# Bulk resistivity from a collinear four-point probe with unequal gaps

## Result and conventions

Four probes touch the flat surface of a thick crystal on one straight line. They are numbered 1 to 4, and the gaps between neighbours are $s_1$, $s_2$, $s_3$. A current $I$ enters the crystal at probe 1 and leaves it at probe 4. The voltage is $V=\phi_2-\phi_3$, the potential under probe 2 minus that under probe 3. The resistivity is

$$\rho=\frac{2\pi}{G}\,\frac{V}{I},\qquad G=\frac1{s_1}+\frac1{s_3}-\frac1{s_1+s_2}-\frac1{s_2+s_3}.$$

Since $s_1<s_1+s_2$ and $s_3<s_2+s_3$, $G$ is positive for any set of gaps. The division is therefore allowed, and $V$ has the sign of $I$.

The coordinates are as follows. The crystal fills $z\ge0$, so $z$ is the depth. Probe 1 is at the origin and the probes lie along $x$, at

$$x_1=0,\quad x_2=s_1,\quad x_3=s_1+s_2,\quad x_4=L=s_1+s_2+s_3 .$$

The model crystal is germanium near intrinsic conduction, where electrons and holes both carry current. With densities $n$, $p$, mobilities $\mu_n$, $\mu_p$ and elementary charge $e$, the current density is

$$\mathbf J=e(n\mu_n+p\mu_p)\mathbf E=\frac{\mathbf E}{\rho},$$

provided that $n$ and $p$ keep their uniform equilibrium values, so that there is no diffusion current. The measured $\rho$ then contains the sum of both carrier contributions and does not separate them.

In the steady state $\nabla\cdot\mathbf J=0$. With $\mathbf E=-\nabla\phi$ and uniform $\rho$ this gives Laplace's equation inside the crystal,

$$\nabla^2\phi=0 .$$

No current crosses the free surface, so $\partial\phi/\partial z=0$ at $z=0$ away from the current contacts. The zero of potential is set far from the probes.

## Derivation 1: mirror the crystal and add two point sources

**Step 1. One electrode.** Let a point contact at the origin feed a current $I$ into the crystal, with the return electrode at infinity. Continue the potential into $z<0$ as an even function:

$$\phi(x,y,-z)=\phi(x,y,z).$$

Because $\partial\phi/\partial z=0$ on the free surface, the continued potential and its slope join smoothly there. The result is a conductor that fills all space. The lower and upper halves each receive $I$, so the source at the origin delivers $2I$:

$$\nabla^2\phi=-2\rho I\,\delta^3(\mathbf r),\qquad \phi\to0\ \text{at infinity}.$$

**Step 2. Spherical symmetry.** The difference of two solutions of this problem is harmonic in all space and tends to zero at infinity. By Liouville's theorem it is zero, so the solution is unique. A rotation about the origin changes neither the equation nor the condition at infinity. It therefore maps the solution onto itself, and $\phi$ depends on the distance $r$ alone.

**Step 3. Current balance.** The current $2I$ crosses each full sphere of radius $r$:

$$4\pi r^2J=2I\quad\Rightarrow\quad J=\frac{I}{2\pi r^2}.$$

The field is $E=\rho J$. Integration from $r$ to infinity gives

$$\phi(r)=\int_r^\infty\frac{\rho I}{2\pi r'^2}\,dr'=\frac{\rho I}{2\pi r}.$$

**Step 4. Two electrodes.** Laplace's equation and the surface condition are linear. The potential of a source $+I$ at $x=0$ and a source $-I$ at $x=L$ is the sum of the two separate potentials. On the probe line, for $0<x<L$,

$$\phi(x)=\frac{\rho I}{2\pi}\left(\frac1x-\frac1{L-x}\right).$$

**Step 5. The voltage.** Probe 2 is at distance $s_1$ from the source and $s_2+s_3$ from the sink. Probe 3 is at distance $s_1+s_2$ from the source and $s_3$ from the sink. Hence

$$\phi_2=\frac{\rho I}{2\pi}\left(\frac1{s_1}-\frac1{s_2+s_3}\right),\qquad
\phi_3=\frac{\rho I}{2\pi}\left(\frac1{s_1+s_2}-\frac1{s_3}\right).$$

Subtraction gives

$$V=\phi_2-\phi_3=\frac{\rho I}{2\pi}\left(\frac1{s_1}+\frac1{s_3}-\frac1{s_1+s_2}-\frac1{s_2+s_3}\right)=\frac{\rho I}{2\pi}\,G .$$

Solving for $\rho$ gives the stated result.

## Derivation 2: resolve the surface current into plane waves

This route treats both electrodes at once. It starts from contacts of finite width and uses neither a mirror nor spherical symmetry.

**Step 1. An integral.** For $a>0$ and real $r$, write the Bessel function as an angular average,

$$J_0(kr)=\frac1{2\pi}\int_0^{2\pi}e^{ikr\cos\theta}\,d\theta .$$

Then

$$\int_0^\infty e^{-ka}J_0(kr)\,dk=\frac1{2\pi}\int_0^{2\pi}\frac{d\theta}{a-ir\cos\theta}
=\frac1{2\pi}\int_0^{2\pi}\frac{a\,d\theta}{a^2+r^2\cos^2\theta}=\frac1{\sqrt{r^2+a^2}} .$$

The imaginary part has dropped out because $\cos\theta$ changes sign under $\theta\to\theta+\pi$. Taking $-\partial/\partial a$ of both ends gives

$$\int_0^\infty k\,e^{-ka}J_0(kr)\,dk=\frac{a}{(r^2+a^2)^{3/2}} .$$

**Step 2. The injected current.** Let one electrode inject the normal current density

$$j_a(r)=\frac{I}{2\pi}\,\frac{a}{(r^2+a^2)^{3/2}},$$

where $r$ is now the distance along the surface from its centre. The current inside radius $b$ is

$$\int_0^b j_a\,2\pi r\,dr=I\left(1-\frac{a}{\sqrt{a^2+b^2}}\right).$$

The total is $I$, and for any fixed $b$ all of it falls inside $b$ as $a\to0$. The limit is thus a point contact.

The two-dimensional Fourier transform is defined here by $\hat f(\mathbf k)=\iint f\,e^{-i\mathbf k\cdot\mathbf r}\,dx\,dy$, with $k=|\mathbf k|$. Its inverse for a function of $r$ is $f(r)=\frac1{2\pi}\int_0^\infty k\hat f(k)J_0(kr)\,dk$. Comparison with Step 1 gives $\hat\jmath_a=I e^{-ka}$. The source at $x=0$ and the equal sink at $x=L$ together give

$$\hat J(\mathbf k)=I e^{-ka}\left(1-e^{-ik_xL}\right).$$

**Step 3. The potential of each wave.** Laplace's equation becomes

$$\frac{d^2\hat\phi}{dz^2}=k^2\hat\phi .$$

The potential must not grow with depth, so $\hat\phi\propto e^{-kz}$. At the surface the current density into the crystal is $-\frac1\rho\,\partial\phi/\partial z$. Setting its transform equal to $\hat J$ gives

$$\hat\phi(\mathbf k,z)=\frac{\rho\hat J(\mathbf k)}{k}\,e^{-kz}.$$

**Step 4. Back to the probe line.** At $y=z=0$ use $dk_x\,dk_y=k\,dk\,d\theta$. The factor $k$ cancels the denominator:

$$\phi_a(x)=\frac{\rho I}{4\pi^2}\int_0^\infty\!dk\,e^{-ka}\int_0^{2\pi}\!d\theta\left[e^{ikx\cos\theta}-e^{ik(x-L)\cos\theta}\right].$$

The angular integrals are $2\pi J_0(kx)$ and $2\pi J_0(k(L-x))$. The integral of Step 1 then yields

$$\phi_a(x)=\frac{\rho I}{2\pi}\left[\frac1{\sqrt{x^2+a^2}}-\frac1{\sqrt{(L-x)^2+a^2}}\right].$$

**Step 5. The voltage and the point limit.** The difference between $x=s_1$ and $x=s_1+s_2$ is

$$V_a=\frac{\rho I}{2\pi}\left[\frac1{\sqrt{s_1^2+a^2}}+\frac1{\sqrt{s_3^2+a^2}}-\frac1{\sqrt{(s_1+s_2)^2+a^2}}-\frac1{\sqrt{(s_2+s_3)^2+a^2}}\right].$$

As $a\to0$ the bracket tends to $G$. Thus $V=\rho IG/(2\pi)$, in agreement with Derivation 1.

## What each route assumes

Both routes share these premises:

- The crystal is a half-space with one uniform, isotropic resistivity that does not depend on the field.
- The current is steady, and the carrier densities keep their equilibrium values.
- No current flows through or along the free surface.
- The voltage probes draw no current, and their contact potentials are equal, so these cancel in $V$.
- The current contacts are points, or the limit of shrinking contacts.

**Derivation 1** needs more symmetry. The mirrored crystal must fill all space uniformly, so that the potential of one electrode is spherical. It also needs the potential of each electrode alone to vanish at infinity. Linearity then permits the sum.

**Derivation 2** needs a crystal that is uniform along the surface, so that each plane wave can be solved separately. It uses linearity to combine the waves. The total injected current is zero from the start, so no return electrode at infinity is needed. The half-space enters through one condition, that the potential does not grow with depth. For a slab with an insulating underside, this condition in Step 3 is replaced and the later steps are carried through with the new $\hat\phi$, as done below.

## Equal gaps and small placement errors

For $s_1=s_2=s_3=s$,

$$G=\frac1s+\frac1s-\frac1{2s}-\frac1{2s}=\frac1s,\qquad \rho=2\pi s\,\frac VI .$$

Now let $s_i=s+\delta_i$ with small $\delta_i$. The derivatives of $G$ at equal gaps are

$$\frac{\partial G}{\partial s_1}=\frac{\partial G}{\partial s_3}=-\frac{3}{4s^2},\qquad \frac{\partial G}{\partial s_2}=\frac1{2s^2}.$$

To first order in the $\delta_i$,

$$\rho\approx2\pi s\,\frac VI\left[1+\frac{3\delta_1-2\delta_2+3\delta_3}{4s}\right].$$

Choose $s$ as the mean gap $\bar s=L/3$. Then $\delta_1+\delta_3=-\delta_2$, and the correction depends on the middle gap alone:

$$\rho\approx2\pi\bar s\,\frac VI\left[1+\frac54\left(1-\frac{s_2}{\bar s}\right)\right].$$

A middle gap wider than the mean raises $V$. The equal-gap formula with $\bar s$ then gives too large a resistivity.

## Worked reading on a germanium slab

The following readings are set for this exercise, at 300 K:

| Quantity | Value |
|---|---|
| $s_1$ | 0.95 mm |
| $s_2$ | 1.05 mm |
| $s_3$ | 1.02 mm |
| $I$ | 0.1 mA |
| $V$ | 7.2 mV |
| slab thickness $t$ | 10 mm |

**Unequal gaps.** The geometry factor is $G=$ 1.050 mm⁻¹, and the half-space formula gives $\rho=$ 43.1 Ω cm.

**Equal-gap shortcut.** The mean gap is 1.007 mm. Inserted in $2\pi\bar sV/I$, it gives 45.5 Ω cm, which is 5.7 % above the value from the actual gaps. The first-order correction brings it to 43.1 Ω cm.

**Steady state.** Combine charge conservation, $\partial q/\partial t=-\nabla\cdot\mathbf J$, with $\nabla\cdot\mathbf E=q/(\varepsilon_r\varepsilon_0)$, where $q$ is the charge density. For uniform $\rho$,

$$\frac{\partial q}{\partial t}=-\frac{q}{\tau},\qquad \tau=\varepsilon_r\varepsilon_0\rho .$$

With the compiled static dielectric constant $\varepsilon_r=$ 16.2 (Ioffe Institute, 300 K) and the resistivity of this exercise, $\tau=$ 61.8 ps. A reading taken 10 ms after the current is switched on comes more than a thousand time constants later, so the interior charge has decayed and Laplace's equation applies.

## Is the slab thick enough?

Let the slab be unbounded sideways, with an insulating underside at $z=t$. In Step 3 of Derivation 2 the condition $d\hat\phi/dz=0$ at $z=t$ selects $\hat\phi\propto\cosh k(t-z)$. The surface condition then gives

$$\hat\phi(\mathbf k,0)=\frac{\rho\hat J}{k}\coth kt=\frac{\rho\hat J}{k}\left(1+2\sum_{n=1}^\infty e^{-2nkt}\right).$$

Each exponential acts like a contact width $2nt$ in the integral of Step 1. For point contacts,

$$V=\frac{\rho I}{2\pi}\,G\,(1+\eta),\qquad \eta=\frac2G\sum_{n=1}^\infty G_n,$$

$$G_n=\frac1{\sqrt{s_1^2+4n^2t^2}}+\frac1{\sqrt{s_3^2+4n^2t^2}}-\frac1{\sqrt{(s_1+s_2)^2+4n^2t^2}}-\frac1{\sqrt{(s_2+s_3)^2+4n^2t^2}} .$$

The half-space formula therefore returns $\rho(1+\eta)$ instead of $\rho$. For equal gaps and $t\gg s$, expand each root in $s/t$. The terms of order $1/t$ cancel, and

$$G_n\approx\frac{3s^2}{8n^3t^3},\qquad \eta\approx\frac34\,\zeta(3)\left(\frac st\right)^3,\qquad \zeta(3)=\sum_{n=1}^\infty\frac1{n^3}.$$

The thickness error thus falls as the cube of $s/t$. For the gaps and thickness of the exercise, the numerical sum gives $\eta=$ 0.090 %. This is smaller than the error of the equal-gap shortcut for the same reading.

How does the thickness error grow as the slab gets thinner, and where does the cubic law stop describing it? The plot shows $\eta$ against $t$ from the full sum, with the gaps held at $s_1=$ 0.95 mm, $s_2=$ 1.05 mm and $s_3=$ 1.02 mm, together with the cubic law for $s=\bar s$. The two agree for thick slabs, but when $t$ becomes comparable with the gaps the full error rises more slowly than the cubic law, which then overestimates it.

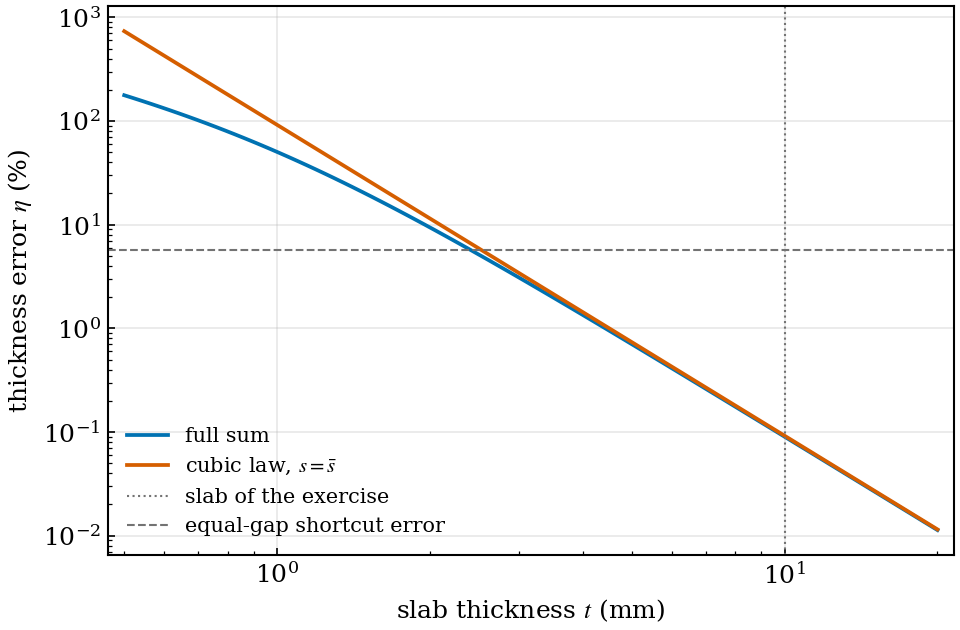

## Problems with solutions

**1. Exchange the pairs.** Current $I$ now enters at probe 2 and leaves at probe 3, and the voltage is $\phi_1-\phi_4$. Find the geometry factor.

*Solution.* From the point-source potential,

$$\phi_1=\frac{\rho I}{2\pi}\left(\frac1{s_1}-\frac1{s_1+s_2}\right),\qquad \phi_4=\frac{\rho I}{2\pi}\left(\frac1{s_2+s_3}-\frac1{s_3}\right).$$

The difference is $\rho IG/(2\pi)$ with the same $G$. Under the shared premises, the ratio $V/I$ is unchanged when the current and voltage pairs are exchanged.

**2. Interleave the pairs.** Current $I$ enters at probe 1 and leaves at probe 3, and the voltage is $\phi_2-\phi_4$. Find $\rho$ for equal gaps.

*Solution.* For general gaps,

$$\phi_2-\phi_4=\frac{\rho I}{2\pi}\left(\frac1{s_1}-\frac1{s_2}-\frac1L+\frac1{s_3}\right).$$

For equal gaps the bracket is $\frac1s-\frac1{3s}=\frac2{3s}$, so $\rho=3\pi s\,V/I$. On a uniform half-space this reading and the standard one must give the same $\rho$. The interleaved voltage is therefore two thirds of the standard voltage at the same current.